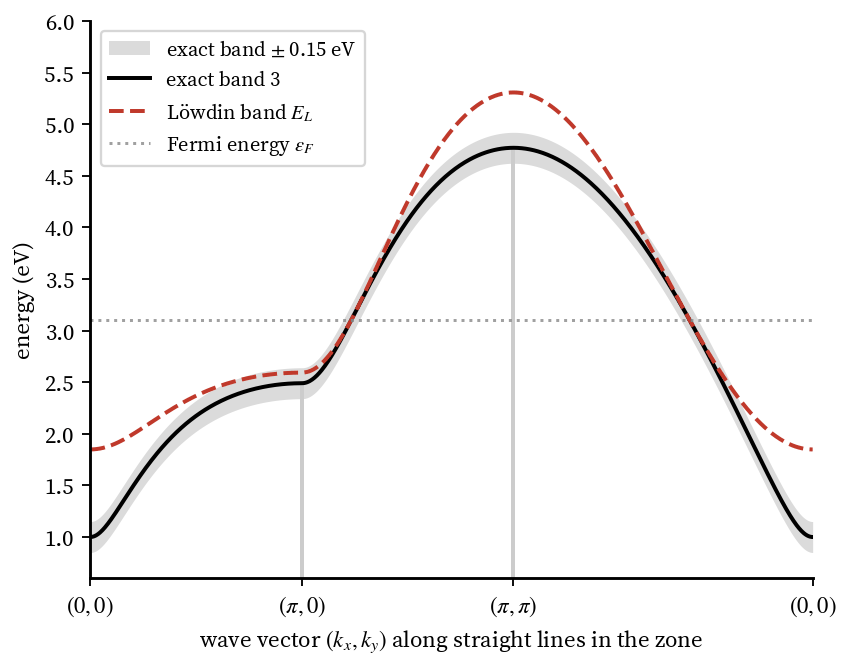

**Dotted line, right-hand crossing.** The black curve is the partly filled band of a four-orbital tight-binding model of a CuO₂ plane, half filled, with independent electrons and round parameters that belong to no particular material. On this stretch, the zone diagonal $k_x=k_y=k$, it obeys

$$\varepsilon(\varepsilon-1)=9\,(1-\cos k)\qquad(\varepsilon\text{ in eV}).$$

The dashed band replaces the left side by its tangent at $\varepsilon_F$, so energy becomes linear in $\cos k$. Follow the two curves through the dotted line: they share a slope as well as a point, so the Fermi velocity is right here too.

**Right-hand stretch, both sides of the dotted line.** The dashed curve departs upward whether you climb or descend. A parabola lies above its tangent, and subtracting the two gives the error exactly:

$$E_L-\varepsilon=\frac{(\varepsilon-\varepsilon_F)^2}{2\varepsilon_F-1}=\frac{(\varepsilon-3.10)^2}{5.20}.$$

**The peak, $(\pi,\pi)$.** The black maximum is at 4.77 eV, so the error should be $1.67^2/5.20=0.54$ eV. Check it against the distance between the two summits.

**Bottom right corner, $(0,0)$.** The black curve ends 2.10 eV below $\varepsilon_F$, farther away than the peak. The gap should therefore be $(2.10/1.67)^2\approx1.6$ times the one at the summit. Now compare the total heights of the two bands. Both ends of the dashed curve are too high, so the errors partly cancel: the bandwidth is off by less than either end. A good bandwidth is weak evidence for a good band.

**Edges of the grey strip, right-hand stretch.** Suppose 0.15 eV is acceptable. The error law then allows $|\varepsilon-\varepsilon_F|\le\sqrt{0.15\times5.20}=0.88$ eV, or black-curve energies from 2.2 to 4.0 eV. To check, find the two points where the dashed curve crosses the upper edge of the grey, at about 2.4 and 4.1 eV; the black curve lies 0.15 eV straight below each.

**Vertical line at $(\pi,0)$.** Off the diagonal, an axial, $s$-like copper orbital mixes into the band. Its influence depends on energy, but the dashed formula freezes it at its $\varepsilon_F$ value. The diagonal law would predict an error of $0.61^2/5.20=0.07$ eV here; the actual gap is about 0.10 eV. Freezing costs a little extra, yet the dashed curve is still inside the grey.

**Left-hand stretch, where dashed meets grey.** That extra cost raises the lower limit slightly. Go straight down from the meeting point to the black curve and read its energy: about 2.3 eV. This is the stricter limit, so for the whole path drawn:

$$2.3\ \text{eV}\lesssim\varepsilon\lesssim4.0\ \text{eV}\quad\Rightarrow\quad|E_L-\varepsilon|\lesssim0.15\ \text{eV}.$$

Use the simple band for the Fermi line and for states within about 0.8 eV of it. For a tolerance four times tighter, the diagonal law only halves the window.